# Choosing a doped layer from a sheet-resistance chart

Suppose you need an n-type layer of 200 Ω whose junction lies no deeper than 0.6 µm, made with as little dopant as possible. The chart is calculated for Gaussian donor profiles, $N(x)=N_0e^{-(x/l)^2}$, with mobilities close to those of nitrogen-doped 4H-SiC.

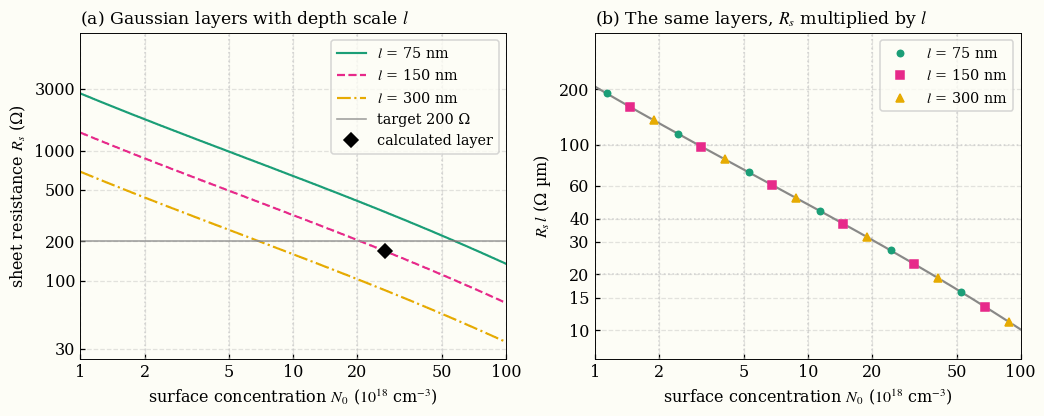

**1. Find which direction saves dopant.** In panel (a), follow the grey target line and note $N_0$ where it meets each curve. The dose is proportional to $N_0l$, so multiply each crossing by its $l$. The 300 nm layer needs only about half the dose of the 75 nm layer, for the same resistance.

The slope in panel (b) explains the saving. From $N_0=10^{18}$ to $10^{19}$ cm⁻³, $R_sl$ falls by a factor of little more than 4, not 10, because mobility drops as doping rises. Stretching the profile at fixed $N_0$ carries no such penalty: doubling $l$ halves $R_s$. So go as deep as the junction limit permits.

**2. Design a layer that isn't drawn.** All three sets of markers in panel (b) share one line, so it serves any $l$. Try $l=200$ nm:

$$R_sl=200\ \Omega\times0.20\ \text{µm}=40\ \Omega\,\text{µm}$$

Go across at 40 to the line, then down: $N_0\approx1.3\times10^{19}$ cm⁻³.

**3. Check the depth.** The junction lies where the donors equal the background doping, $N_b=4.1\times10^{15}$ cm⁻³:

$$x_j=l\sqrt{\ln(N_0/N_b)}\approx0.57\ \text{µm}$$

This fits, with little room to go deeper.

**4. Set the dose.** Choose $l=200$ nm and

$$Q=\tfrac{\sqrt{\pi}}{2}N_0l\approx2.3\times10^{14}\ \text{cm}^{-2}$$

Treat this as the *active* dose. The calculation assumes complete ionisation; if some donors stay neutral or inactive, the real layer will need more.

The run behind this took 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
